# Oxide area loss by linearly growing voids

An oxide film of thickness $d$ on silicon contains $N$ SiO₂ units per volume. Voids in it grow because the reaction at their edge removes $q$ SiO₂ units per edge length and time. Each void edge then advances at the speed

$$v=\frac{q}{N d},$$

and randomly placed voids of density $n$, all starting at $t=0$ with zero radius, leave the expected oxide-covered fraction

$$\theta(t)=\exp\!\left(-\pi n v^2t^2\right).$$

**Premises.** The voids have vertical side walls and are circular until they meet. The oxide between them keeps its thickness, no oxide regrows and no voids are added later. The rate $q$ is the same at every point of the edge and at all times. The void centres are placed independently and with uniform mean density, and the area considered lies farther than $vt$ from the border of the film.

## Problem

A thermal oxide on Si(100) decomposes at 1000 °C by the edge reaction

$$\mathrm{Si(s)+SiO_2(s)\rightarrow 2\,SiO(g)},$$

and all the SiO leaves the surface. The data are:

| Quantity | Value | Status |
|---|---|---|
| Oxide thickness $d$ | 5 nm | given |
| Void density $n$ | 10⁵ cm⁻² | given |
| Annealing time $t_1$ | 600 s | given |
| SiO₂ units per volume $N$ | 22 nm⁻³ | assumed |
| Edge removal rate $q$ at 1000 °C | 2000 nm⁻¹ s⁻¹ | assumed |
| Activation energy $E$ of $q$ | 3 eV | assumed |

Find

1. the speed $v$ of the void edge;
2. the oxide fraction left after the time $t_1$;
3. the time $t_{1/2}$ at which half of the oxide area is gone;
4. the time and height of the peak in the SiO flux, averaged over the whole surface;
5. the time $t_{1/2}$ at 950 °C, for the same $n$ and $d$ and for $q\propto\exp(-E/k_\mathrm{B}T)$.

## Answers

For this model oxide:

1. $v$ = 18.2 nm/s
2. $\theta(t_1)$ = 0.688
3. $t_{1/2}$ = 817 s
4. The peak comes at 694 s, with 1.92 × 10¹³ SiO molecules per cm² and second.
5. $t_{1/2}$ = 2500 s at 950 °C

## Solution

### 1. Speed of the edge

A single void of radius $R$ has removed $N d\,\pi R^2$ SiO₂ units. Its edge has the length $2\pi R$ and removes $2\pi R\,q$ units per time. The balance is

$$N d\,\frac{\mathrm d(\pi R^2)}{\mathrm dt}=2\pi R\,q
\quad\Longrightarrow\quad
\frac{\mathrm dR}{\mathrm dt}=\frac{q}{N d}=v .$$

The radius has cancelled, so $v$ is constant and $R=vt$. With the data,

$v$ = (2000 nm⁻¹ s⁻¹) / (22 nm⁻³ × 5 nm) = 18.2 nm/s.

### 2. Remaining fraction

The same balance holds for each short piece of edge: a piece of length $\mathrm ds$ sweeps the area $v\,\mathrm ds\,\mathrm dt$. When voids meet, the arcs that still border on oxide therefore keep moving outward at $v$. The bare area is the union of the discs of radius $vt$ around all centres, and overlapping parts count once.

A point is still covered at time $t$ if no centre lies within the distance $r=vt$ of it. Put $M$ centres at random in a large area $A=M/n$. One centre misses the disc of area $\pi r^2$ with probability $1-\pi r^2/A$, and all $M$ centres miss it with probability

$$\left(1-\frac{\pi n r^2}{M}\right)^{M}\;\longrightarrow\;\exp(-\pi n r^2)
\qquad (M\to\infty,\ n\ \text{fixed}).$$

With $r=vt$ this is the stated $\theta(t)$.

The edge length gives the same law. A point on the rim of one void borders on oxide if no other void covers it, which has the probability $\exp(-\pi n r^2)$. The active edge length per surface area is thus

$$\ell=2\pi n r\,\exp(-\pi n r^2),$$

and integrating $\mathrm d\theta/\mathrm dt=-v\ell$ from $\theta(0)=1$ returns $\theta=\exp(-\pi n v^2t^2)$.

After 600 s each disc has the radius

$r_1=vt_1$ = (18.2 nm/s) × (600 s) = 10.9 µm = 0.00109 cm.

The exponent is

$\pi n r_1^2$ = π × (10⁵ cm⁻²) × (0.00109 cm)² = 0.374,

so that $\theta(t_1)$ = exp(−0.374) = 0.688. The bare fraction is $1-\theta(t_1)$ = 0.312. It is smaller than the summed disc area per surface area, 0.374, because the sum counts overlaps more than once.

### 3. Time for half of the area

Setting $\theta=1/2$ gives $\pi n v^2t_{1/2}^2=\ln 2$, hence

$$t_{1/2}=\frac1v\sqrt{\frac{\ln 2}{\pi n}}=\frac{N d}{q}\sqrt{\frac{\ln 2}{\pi n}} .$$

The square root is the disc radius at that moment, 14.9 µm. Therefore

$t_{1/2}$ = (1.49 × 10⁴ nm) / (18.2 nm/s) = 817 s.

At fixed $q$ and $N$, twice the thickness doubles this time, and four times the void density halves it.

### 4. Peak of the SiO flux

Two SiO molecules leave for each SiO₂ unit removed. The flux averaged over the whole surface is

$$J(t)=-2N d\,\frac{\mathrm d\theta}{\mathrm dt}=4\pi n N d\,v^2t\,\exp(-\pi n v^2t^2).$$

Its derivative is proportional to $(1-2\pi n v^2t^2)\exp(-\pi n v^2t^2)$. This changes from positive to negative at

$$t_\mathrm p=\frac{1}{v\sqrt{2\pi n}},\qquad \theta(t_\mathrm p)=e^{-1/2}.$$

Inserting $t_\mathrm p$ and $N d\,v=q$ gives the height

$$J_\mathrm p=2q\sqrt{2\pi n}\;e^{-1/2}.$$

The numbers are

$t_\mathrm p$ = 694 s, with the oxide fraction 0.607 left, and

$J_\mathrm p$ = 2 × (2.00 × 10¹⁰ cm⁻¹ s⁻¹) × (793 cm⁻¹) × 0.607 = 1.92 × 10¹³ cm⁻² s⁻¹.

The thickness has dropped out of $J_\mathrm p$. At fixed $q$, $N$ and $n$, a thicker oxide delays the peak in proportion to $d$ and leaves its height unchanged.

The plot below shows $J(t)$ at 1000 °C for oxides 2.5 nm, 5 nm and 10 nm thick, with $n$ = 10⁵ cm⁻², $N$ = 22 nm⁻³ and $q$ = 2000 nm⁻¹ s⁻¹ held fixed. All three curves rise to the same height $J_\mathrm p$, but the thicker the oxide, the later and broader the peak.

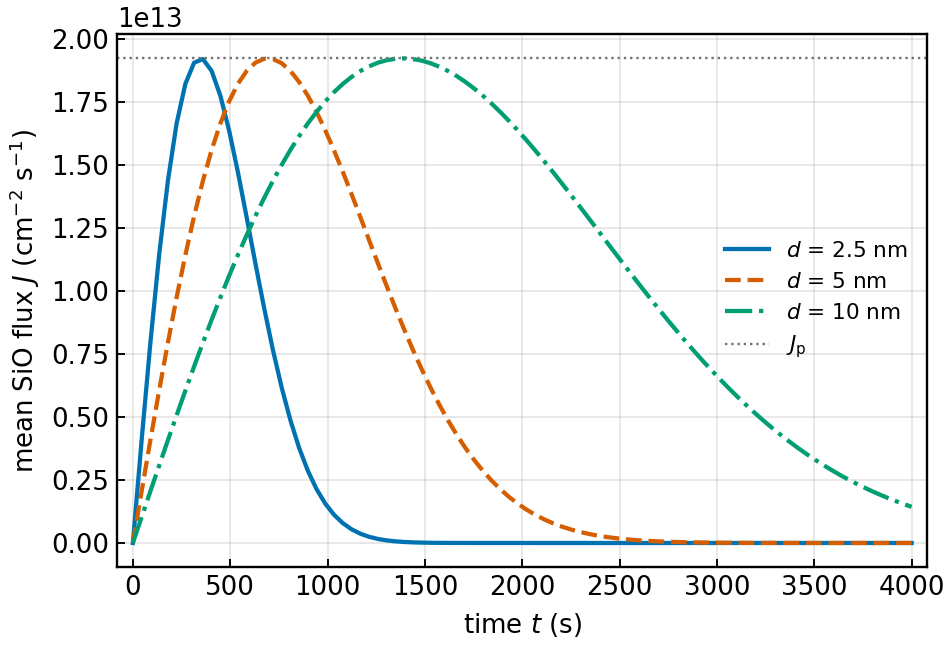

### 5. Lower temperature

With 0 °C = 273.15 K, the two absolute temperatures are $T_1$ = 1273.15 K and $T_2$ = 1223.15 K. Since $t_{1/2}\propto 1/q$ at fixed $N$, $d$ and $n$,

$$\frac{t_{1/2}(T_2)}{t_{1/2}(T_1)}=\frac{q(T_1)}{q(T_2)}
=\exp\!\left[\frac{E}{k_\mathrm B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

The ratio is 3.06, and

$t_{1/2}(T_2)$ = 3.06 × (817 s) = 2500 s.

The edge speed falls by the same factor, to 5.95 nm/s. The disc radius at half coverage stays at 14.9 µm, since it depends on $n$ alone.